\section*{Radical wall loss as two resistances in series}

Chlorine atoms made in an etch plasma must first reach a wall and then react there. Each stage adds a time, and the two times add like resistances in series:
\begin{equation}
\frac{1}{k}=\frac{L^{2}}{D}+\frac{2(2-g)}{g}\,\frac{V}{vA}.
\label{eq:result}
\end{equation}
Here $V$ is the chamber volume, $A$ its total wall area, $D$ the diffusion coefficient of the atoms, $v$ their mean speed, and $g$ the probability, with $0<g\le 1$, that an atom striking the wall is lost.

\subsection*{Definitions}

In steady state the plasma produces atoms at a total rate $S$, in atoms per second, and the chamber holds $N$ of them. The walls are the sole sink. The loss frequency is
\begin{equation}
k=\frac{S}{N}.
\label{eq:def}
\end{equation}

The length $L$ belongs to the fundamental diffusion mode $\phi$, which is positive inside the chamber and satisfies
\begin{equation}
\nabla^{2}\phi=-\frac{\phi}{L^{2}},\qquad \phi=0\ \mbox{on the wall}.
\label{eq:mode}
\end{equation}
The production rate per volume is taken to have this shape:
\begin{equation}
s(\mathbf r)=S\,\frac{\phi(\mathbf r)}{\int\phi\,dV}.
\label{eq:source}
\end{equation}
In both derivations $D$ and $g$ are uniform, and every atom moves at the one speed $v$. The derivative $\partial_n$ is taken along the outward normal of the wall.

\subsection*{Route 1: solve for the density}

\textbf{Step 1. Find the flux into a reactive wall.} Let $\mu$ be the cosine of the angle between an atom's velocity and the outward normal. Near the wall, let the density per unit $\mu$ be linear in $\mu$:
\begin{equation}
f(\mu)=\frac{n}{2}+\frac{3\Gamma}{2v}\,\mu,\qquad -1\le\mu\le 1.
\end{equation}
Its integral over $\mu$ is the density $n$, and the integral of $v\mu f$ is the net flux $\Gamma$ into the wall. The atoms that strike the wall have $\mu>0$, so their flux is
\begin{equation}
\Gamma_{+}=v\int_{0}^{1}\mu f\,d\mu=\frac{nv}{4}+\frac{\Gamma}{2}.
\end{equation}
A fraction $g$ of them is lost, so $\Gamma=g\Gamma_{+}$. Solving for $\Gamma$ gives
\begin{equation}
\Gamma=w\,n,\qquad w=\frac{g\,v}{2(2-g)}.
\label{eq:wall}
\end{equation}
The quantity $w$ has the dimension of a speed and acts as a wall conductance per unit area.

\textbf{Step 2. Balance the whole wall.} Let the density have one value $n_w$ along the wall, and apply (\ref{eq:wall}) to the total flux. In steady state this equals the production:
\begin{equation}
wA\,n_w=S.
\label{eq:balance}
\end{equation}

\textbf{Step 3. Solve in the volume.} Fick's law and conservation of atoms give $-D\nabla^{2}n=s$. The solution with $n=n_w$ on the wall is
\begin{equation}
n(\mathbf r)=n_w+\frac{L^{2}}{D}\,s(\mathbf r).
\label{eq:density}
\end{equation}
Indeed, $s$ vanishes on the wall, and by (\ref{eq:mode}) $-D\nabla^{2}(L^{2}s/D)=s$. The solution is unique, because the difference of two solutions is harmonic and vanishes on the wall, hence vanishes everywhere.

\textbf{Step 4. Count the atoms.} Integrating (\ref{eq:density}) over the volume and inserting (\ref{eq:balance}) gives
\begin{equation}
N=Vn_w+\frac{L^{2}}{D}S=S\left(\frac{V}{wA}+\frac{L^{2}}{D}\right).
\end{equation}
Division by $S$ and insertion of $w$ gives (\ref{eq:result}). The diffusion term comes from the density hump in the middle of the chamber, and the wall term from the uniform density beneath it.

\subsection*{Route 2: follow one atom and count its wall contacts}

If atoms live for a mean time $\tau$, then a steady production $S$ maintains $N=S\tau$ atoms. Hence $1/k=\tau$. This route computes $\tau$ without solving for a density profile.

\textbf{Step 1. Count the reflections.} An atom is reflected exactly $j$ times before it is lost with probability $g(1-g)^{j}$. The mean number of reflections is
\begin{equation}
\sum_{j=0}^{\infty}j\,g(1-g)^{j}=\frac{1-g}{g}.
\end{equation}

\textbf{Step 2. Find the time between contacts.} Imagine the same chamber with $g=0$, filled uniformly and isotropically with $M$ atoms. Let reflection be diffuse: atoms leave the wall with the cosine distribution of an isotropic gas. This filling is then stationary. The flux onto the wall is $(M/V)\,v/4$, so contacts occur at the total rate $(M/V)\,vA/4$. Since each of the $M$ atoms is between two contacts, the mean interval is
\begin{equation}
t_b=\frac{M}{(M/V)\,vA/4}=\frac{4}{v}\,\frac{V}{A}.
\label{eq:bounce}
\end{equation}
Let the first contacts of the real atoms be spread uniformly over the wall. The reflected atoms then start as in the imagined gas, and their next contacts are again uniformly spread. Loss with the same $g$ everywhere preserves this distribution among the survivors. Every later interval therefore has the mean $t_b$, and
\begin{equation}
\tau=t_1+\frac{4(1-g)}{g}\,\frac{V}{vA},
\label{eq:tau}
\end{equation}
where $t_1$ is the mean time from birth to first contact.

\textbf{Step 3. Write an equation for the waiting time.} Let $T(\mathbf r,\mathbf\Omega)$ be the mean time to first contact for an atom at $\mathbf r$ moving in direction $\mathbf\Omega$. Collisions occur at the rate $v/\lambda$, with mean free path $\lambda$, and scatter isotropically. Following the atom through a short time gives
\begin{equation}
v\,\mathbf\Omega\cdot\nabla T+\frac{v}{\lambda}\,(T_0-T)=-1,
\end{equation}
where $T_0(\mathbf r)$ is the average of $T$ over directions. Take $T=T_0+\mathbf\Omega\cdot\mathbf B$. Averaging the equation over directions gives $(v/3)\nabla\cdot\mathbf B=-1$. Averaging it after multiplication by $\mathbf\Omega$ gives $\mathbf B=\lambda\nabla T_0$. Together,
\begin{equation}
D\,\nabla^{2}T_0=-1,\qquad D=\frac{v\lambda}{3}.
\label{eq:backward}
\end{equation}

An atom at the wall and moving outward has no time left. Imposing this on the average weighted with the outward flux gives
\begin{equation}
\int_{0}^{1}\mu\,(T_0+\lambda\mu\,\partial_nT_0)\,d\mu
=\frac{T_0}{2}+\frac{\lambda}{3}\,\partial_nT_0=0,
\end{equation}
or $T_0=-(2D/v)\,\partial_nT_0$ on the wall.

\textbf{Step 4. Average over birthplaces.} Let $T_0$ have one value $T_w$ along the wall, with the last condition applied to its area average. Integrating (\ref{eq:backward}) over the volume shows that the area average of $\partial_nT_0$ is $-V/(DA)$. Hence $T_w=(2/v)(V/A)$.

The remainder $U=T_0-T_w$ vanishes on the wall and satisfies $D\nabla^{2}U=-1$. Since $\phi$ vanishes there too, Green's second identity gives
\begin{equation}
\int\phi\,U\,dV=-L^{2}\int U\,\nabla^{2}\phi\,dV
=-L^{2}\int\phi\,\nabla^{2}U\,dV=\frac{L^{2}}{D}\int\phi\,dV.
\end{equation}
Atoms are born with the distribution $\phi$, so
\begin{equation}
t_1=\frac{L^{2}}{D}+\frac{2}{v}\,\frac{V}{A}.
\label{eq:first}
\end{equation}

\textbf{Step 5. Add the times.} Inserting (\ref{eq:first}) in (\ref{eq:tau}) gives
\begin{equation}
\tau=\frac{L^{2}}{D}+\frac{V}{vA}\left[2+\frac{4(1-g)}{g}\right]
=\frac{L^{2}}{D}+\frac{2(2-g)}{g}\,\frac{V}{vA},
\end{equation}
which is (\ref{eq:result}) again.

\subsection*{Worked example: Cl atoms at 1 Pa}

Consider a model chamber for 300 mm wafers: a closed cylinder with assumed radius $R=$ 250 mm and assumed height $H=$ 150 mm. The pressure is 1 Pa. The gas temperature, 500 K, the collision cross section, $\sigma=$ 0.5 nm$^2$, and the loss probability, $g=$ 0.05, are also assumed. The results below therefore belong to this model.

For the cylinder, $\phi=\cos(\pi z/H)\,J_0(j_{01}r/R)$, with $z$ measured from midheight and $j_{01}=$ 2.405 the first zero of $J_0$. Therefore
\begin{equation}
\frac{1}{L^{2}}=\left(\frac{\pi}{H}\right)^{2}+\left(\frac{j_{01}}{R}\right)^{2},
\qquad \frac{V}{A}=\frac{RH}{2(R+H)}.
\end{equation}
The one speed is set to the thermal mean, and the ideal gas law fixes the mean free path:
\begin{equation}
v=\sqrt{\frac{8k_BT}{\pi m}},\qquad
\lambda=\frac{k_BT}{p\,\sigma},\qquad D=\frac{v\lambda}{3}.
\end{equation}
In these formulas $T$ is the gas temperature, $p$ the pressure and $m=$ 35.45 amu the atomic mass.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
Diffusion length $L$ & 43.4 mm \\
Volume per area $V/A$ & 46.9 mm \\
Mean speed $v$ & 546 m/s \\
Mean free path $\lambda$ & 13.8 mm \\
Diffusion coefficient $D$ & 2.51 m$^2$/s \\
Diffusion term $L^2/D$ & 0.749 ms \\
Wall term & 6.69 ms \\
Loss frequency $k$ & 134 s$^{-1}$ \\
\end{tabular}
\end{center}

The wall term is the larger one, so here the surface limits the loss more than transport does. Doubling the pressure at fixed temperature halves $D$ and leaves the wall term unchanged. It lengthens the mean lifetime $1/k$ by 10.1 per cent.

The two terms are equal at
\begin{equation}
g_{*}=\frac{2}{1+L^{2}vA/(2DV)},
\end{equation}
which is 0.373 in this chamber. Since $(2-g)/g=2/g-1$ falls as $g$ rises, the wall term dominates for $g<g_{*}$ and the diffusion term for $g>g_{*}$.

Step 5 of Route 2, the addition of the times, is plotted here against $g$ for the model chamber, with $R=$ 250 mm, $H=$ 150 mm, $\sigma=$ 0.5 nm$^2$, 1 Pa and 500 K held fixed. The mean lifetime $1/k$ follows the falling wall term at small $g$ and bends toward the constant diffusion term at large $g$. At $g_{*}$, where the two terms cross, it is twice either one.

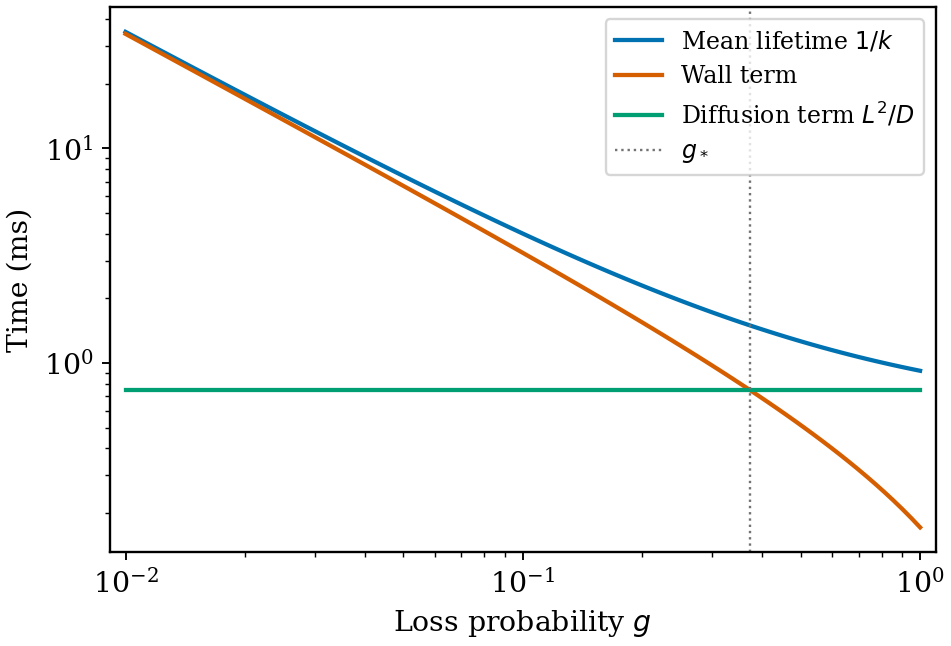

\textbf{A check with the source off.} Apply (\ref{eq:wall}) at each point of the wall, without a uniform wall density, and let the density decay as $e^{-k_dt}\cos(2xz/H)\,J_0(yr/R)$. The lowest mode has the smallest positive roots of
\begin{equation}
x\tan x=\frac{wH}{2D},\qquad
\frac{y\,J_1(y)}{J_0(y)}=\frac{wR}{D},
\end{equation}
and the diffusion equation gives
\begin{equation}
k_d=D\left(\frac{4x^{2}}{H^{2}}+\frac{y^{2}}{R^{2}}\right).
\end{equation}
The result is $k_d=$ 135 s$^{-1}$. For these inputs the series formula differs from it by 0.1 per cent.

\subsection*{What each route assumes}

\textbf{Both routes} assume steady production with the shape $\phi$, loss at the walls alone, one atomic speed, and uniform $D$ and $g$.

\textbf{Route 1} further assumes:
\begin{itemize}
\item Fick's law holds up to the wall.
\item The angular distribution at the wall is linear in $\mu$.
\item The density is uniform along the wall, so that the wall law is met in total.
\end{itemize}

\textbf{Route 2} further assumes:
\begin{itemize}
\item Gas collisions scatter isotropically, and the wall reflects diffusely.
\item The waiting time is linear in the direction of motion, and its wall condition is met in the flux-weighted average.
\item First contacts are spread uniformly over the wall, and $T_0$ is uniform along it.
\end{itemize}

Between wide parallel plates with edge losses left out, or in a sphere, symmetry supplies the uniformity along the wall that each route needs. In the finite cylinder that uniformity is an approximation, and this makes (\ref{eq:result}) an approximate formula there.